Dear colleague,

Suppose you fit a virtual metrology model for oxide etch depth by least squares, with p trace features and n measured wafers. Its expected squared error on a new measured wafer is

D = s² [1 + p/(n − p − 1)],

where s² is the noise variance. The covariance of the trace features does not appear in D. Below I state the premises, derive the formula, draw four consequences for planning, and put in the numbers for your etch.

Vectors are columns, ᵀ marks a transpose, I is an identity matrix, tr is the trace, and E[…] is an average over everything random inside the bracket unless I say what is held fixed.

PREMISES

(a) Wafer i has a feature vector xᵢ with p entries and a measured depth yᵢ. Both are counted as deviations from known population means, so both have mean zero. The model needs no intercept.

(b) The linear model is correctly specified: yᵢ = xᵢᵀβ + eᵢ, with the same unknown β for all wafers.

(c) The vectors xᵢ are independent draws from a Gaussian distribution with mean zero and covariance C. The matrix C is positive definite, and it need not be known.

(d) The noise terms eᵢ are independent of all features, have mean zero and variance s², and are uncorrelated with one another. They need not be Gaussian.

(e) The new wafer, with index 0, obeys the same rules and is independent of the n training wafers.

(f) p ≥ 1 and n > p + 1.

STEP 1. THE ERROR OF THE FITTED COEFFICIENTS

Stack the training features as the rows xᵢᵀ of an n × p matrix X, the depths in a vector y, and the noise in a vector e. Then y = Xβ + e. Least squares picks the vector b that minimises |y − Xb|². Setting the gradient to zero gives

XᵀX b = Xᵀy.

The columns of X are linearly independent with probability one. To see this, write X = ZA, where A is the symmetric positive definite square root of C. The rows of Z are (A⁻¹xᵢ)ᵀ. They are Gaussian with covariance A⁻¹CA⁻¹ = I, so all entries of Z are independent standard normal numbers. Build Z column by column. The columns already placed span a subspace of dimension below n, which has zero volume in n dimensions. The next column has a probability density, so it falls in that subspace with probability zero. Hence Z has independent columns, and so has X = ZA, because A is invertible.

It follows that XᵀX is positive definite, and the minimum is unique:

b = (XᵀX)⁻¹Xᵀy.

Inserting y = Xβ + e gives

b − β = (XᵀX)⁻¹Xᵀe.   (1)

STEP 2. AVERAGING OVER THE NOISE

The prediction for the new wafer is x₀ᵀb. Its error against the measured depth is

y₀ − x₀ᵀb = e₀ − x₀ᵀ(b − β) = e₀ − x₀ᵀ(XᵀX)⁻¹Xᵀe.

Hold X and x₀ fixed, square this, and average over the noise. The first square gives s². The cross term vanishes, because e₀ is uncorrelated with each entry of e and all of them have mean zero. For the last square use E[eeᵀ] = s²I:

s² x₀ᵀ(XᵀX)⁻¹XᵀX(XᵀX)⁻¹x₀ = s² x₀ᵀ(XᵀX)⁻¹x₀.

So the mean squared error at fixed features is

s²(1 + h), with h = x₀ᵀ(XᵀX)⁻¹x₀.   (2)

What remains is the average of h over the features. Since h is never negative, we may average in any order, first over x₀ and then over X.

STEP 3. THE COVARIANCE DROPS OUT

Write the new wafer in the same whitened form, x₀ = Az₀, where z₀ has independent standard normal entries. With W = ZᵀZ we have XᵀX = AWA, and therefore

h = z₀ᵀA (AWA)⁻¹ Az₀ = z₀ᵀA A⁻¹W⁻¹A⁻¹ Az₀ = z₀ᵀW⁻¹z₀.   (3)

Neither z₀ nor W contains C. The whole distribution of h, not just its mean, is thus the same for every positive definite C. Strongly correlated trace features make individual coefficients uncertain along some directions. New wafers vary little along those same directions, and in h the two effects cancel.

The cancellation uses the premise that new and training wafers share one covariance. Your fit needs no whitening: A is a device of the proof.

STEP 4. AVERAGING OVER THE NEW WAFER

Hold Z fixed. The entries of z₀ satisfy E[z₀ⱼz₀ₖ] = 1 for j = k and 0 otherwise. In the double sum z₀ᵀW⁻¹z₀ the diagonal terms alone survive:

E[h | Z] = tr W⁻¹ = sum over j of (W⁻¹)ⱼⱼ.   (4)

We therefore need the mean of one diagonal entry of W⁻¹.

STEP 5. ONE DIAGONAL ENTRY OF THE INVERSE

Pick a column j of Z and call it g. Collect the other p − 1 columns in a matrix B. Reordering the columns so that g comes first reorders the rows and columns of W and of W⁻¹ in the same way, so the entry we want moves to the top left corner. Call it u, and let v be the rest of the first column of the inverse. Multiplying W by this column must give the first column of I:

gᵀg u + gᵀB v = 1,
Bᵀg u + BᵀB v = 0.

The second line gives v = −(BᵀB)⁻¹Bᵀg u. Inserted in the first line, it yields

u = 1/(gᵀQg), with Q = I − B(BᵀB)⁻¹Bᵀ.   (5)

For p = 1 there is no B, and Q = I.

The matrix Q is symmetric, and multiplying out shows Q² = Q. It sends every column of B to zero and leaves every vector orthogonal to these columns unchanged. So it is the orthogonal projection onto a space of dimension

m = n − (p − 1) = n − p + 1.

STEP 6. ITS DISTRIBUTION

Hold B fixed. The vector g is independent of B and has n independent standard normal entries. Its components along any orthonormal basis are again independent standard normal numbers. Choose a basis whose first m vectors span the space onto which Q projects. Then gᵀQg is the sum of the squares of m independent standard normal numbers, which is a chi-square variable with m degrees of freedom. This distribution does not depend on the B we held fixed, so it also holds without fixing B.

STEP 7. THE MEAN OF THE RECIPROCAL

A chi-square variable t with m degrees of freedom has the density

t^(m/2 − 1) exp(−t/2) / [2^(m/2) Γ(m/2)] for t > 0.

For m > 2 the mean of 1/t is

E[1/t] = 2^(m/2 − 1) Γ(m/2 − 1) / [2^(m/2) Γ(m/2)].

The numerator is the integral of t^(m/2 − 2) exp(−t/2) from zero to infinity. With Γ(m/2) = (m/2 − 1) Γ(m/2 − 1) this becomes

E[1/t] = 1/[2(m/2 − 1)] = 1/(m − 2).   (6)

For m ≤ 2 the integrand near t = 0 behaves as t to a power of −1 or below, and the integral diverges. Since m = n − p + 1, the condition m > 2 is n > p + 1. This is where premise (f) enters. With n = p + 1 wafers the fit still exists, but its expected squared error is infinite for s² > 0.

STEP 8. THE RESULT

Each of the p diagonal entries in (4) has the mean 1/(m − 2) = 1/(n − p − 1). Hence E[h] = p/(n − p − 1), and (2) gives

D = s² [1 + p/(n − p − 1)] = s² (n − 1)/(n − p − 1).   (7)

The 1 in the bracket comes from the noise e₀ in the new wafer's own measured depth. Against the noise-free depth x₀ᵀβ, the expected squared error is the second part alone, s² p/(n − p − 1).

D is also an average over training sets. For the one set you have, averaging (2) over new wafers gives s²(1 + tr W⁻¹), which varies from set to set around D.

CONSEQUENCE 1. WHAT THE TRAINING RESIDUALS TELL YOU

By (1) the residual vector is y − Xb = (I − H)e, with H = X(XᵀX)⁻¹Xᵀ. The matrix I − H is again a symmetric projection, and tr H = tr[(XᵀX)⁻¹XᵀX] = p. So the residual sum of squares, RSS = |y − Xb|², has the mean

E[RSS] = s² tr(I − H) = s²(n − p).   (8)

The mean squared residual per training wafer is thus s²(1 − p/n) on average. It lies below s², while D lies above s². Dividing (7) by (8) shows that

RSS × (n − 1)/[(n − p)(n − p − 1)]

has the mean D. It estimates the new-wafer error without bias, and it needs neither s² nor C.

A related quantity is the error you would find by measuring the training wafers once more with fresh, independent noise. Then x₀ in (2) is replaced by each xᵢ in turn. The average of h over the training wafers is tr H/n = p/n, and the expected squared error is s²(1 + p/n). This is smaller than D, because n exceeds n − p − 1. Repeated measurements on old wafers therefore understate the expected error on new ones.

CONSEQUENCE 2. HOW MANY WAFERS TO MEASURE

Suppose you accept an excess of at most δs² over the noise variance, with δ > 0. From p/(n − p − 1) ≤ δ follows

n ≥ p + 1 + p/δ.   (9)

At fixed δ the required number of wafers grows linearly with the number of features.

CONSEQUENCE 3. WHEN TO DROP FEATURES

Let q of the p features be candidates for removal, with 1 ≤ q < p, chosen before the training data are seen. Split each feature vector into a kept part k and a dropped part d. Since the features are jointly Gaussian with mean zero, there is a matrix M such that d = Mk + r, where r is uncorrelated with k. Jointly Gaussian and uncorrelated vectors are independent, so r is independent of k. With β split into βₖ and β_d, the model reads

y = kᵀ(βₖ + Mᵀβ_d) + (rᵀβ_d + e).

This is again a correctly specified linear model. It has p − q features and new noise that is independent of the kept features. The noise variance is s² + τ², where τ² is the variance of rᵀβ_d: the depth variance that the dropped features explain and the kept ones cannot. Formula (7) applies and gives

D′ = (s² + τ²)(n − 1)/(n − p + q − 1).

Comparing with (7), D′ < D holds when 1 + τ²/s² < (n − p + q − 1)/(n − p − 1), that is, when

τ²/s² < q/(n − p − 1).   (10)

So a feature with a real effect on etch depth can still be worth dropping. The dropped group must explain enough unique variance to pay for the coefficients it adds.

CONSEQUENCE 4. IF THE MEANS ARE NOT KNOWN

Now let the features have an unknown mean μ and the depth an unknown offset α, so that yᵢ = α + xᵢᵀβ + eᵢ. You fit an intercept a together with b. Take an n × n orthogonal matrix U whose first row has all entries equal to 1/√n. Each later row is orthogonal to the first, so its entries sum to zero.

Apply U to the list of wafers. In rows 2 to n the offset α and the mean μ cancel. What remains is n − 1 combinations y′ = x′ᵀβ + e′. The vectors x′ are independent Gaussian vectors with mean zero and covariance C, since the rows of U are orthonormal. For the same reason the e′ are uncorrelated, with variance s².

An orthogonal matrix preserves lengths. With x̄, ȳ and ē for the training averages, the sum of squares to be minimised is therefore

n(ȳ − a − x̄ᵀb)² + sum over rows 2 to n of (y′ − x′ᵀb)².

The choice a = ȳ − x̄ᵀb makes the first term zero for any b. So b is the zero-mean least squares fit to n − 1 rows, and the error on the new wafer is

y₀ − a − x₀ᵀb = (e₀ − ē) − (x₀ − x̄)ᵀ(b − β).

The first bracket has variance s²(1 + 1/n). It is uncorrelated with b − β at fixed features, because ē comes from the first row of U and b − β from the others. The vector x₀ − x̄ has mean zero and covariance (1 + 1/n)C, and it is independent of the x′. The second term therefore contributes (1 + 1/n) times the earlier excess, with n replaced by n − 1. For n > p + 2 the sum is

Dₐ = s² (1 + 1/n) [1 + p/(n − p − 2)] = s² (1 + 1/n)(n − 2)/(n − p − 2).   (11)

THE NUMBERS FOR YOUR ETCH

Take p = 20 trace features and n = 60 wafers with measured oxide etch depth. For the noise I assume a standard deviation s = 2 nm. The depths in nm below belong to this model and scale with s, while the ratios do not depend on it.

There are n − p − 1 = 39 wafers in the denominator of (7). The expected squared error is 1.513 s², or 6.05 nm². Its square root is 2.46 nm.

On the training wafers, the square root of the expected mean squared residual is 1.63 nm. The expected squared error on a new wafer is 2.27 times the expected mean squared residual in training.

The expected squared deviation between measured and predicted depth, in units of s², is plotted against the number of measured wafers n, with p = 20 features and known means. For new wafers it climbs steeply as n comes down towards p + 1, while for the training residuals it falls further below the noise variance. Training wafers measured again lie between the two, and all three curves approach the noise variance as n grows.

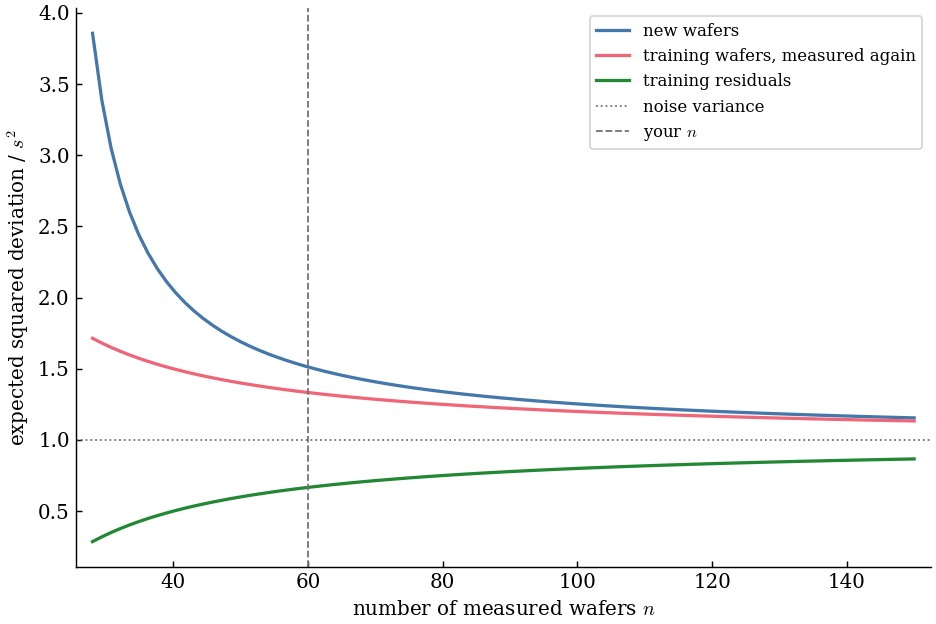

If the means have to be fitted as well, (11) gives 1.552 s², with a square root of 2.49 nm.

To bring the excess over the noise variance down to 0.2 s² with known means and all 20 features, (9) asks for 121 wafers. If you stay with 60 wafers and consider dropping 5 features, (10) says that this lowers the expected error when their unique contribution to the depth has a standard deviation τ below 0.716 nm.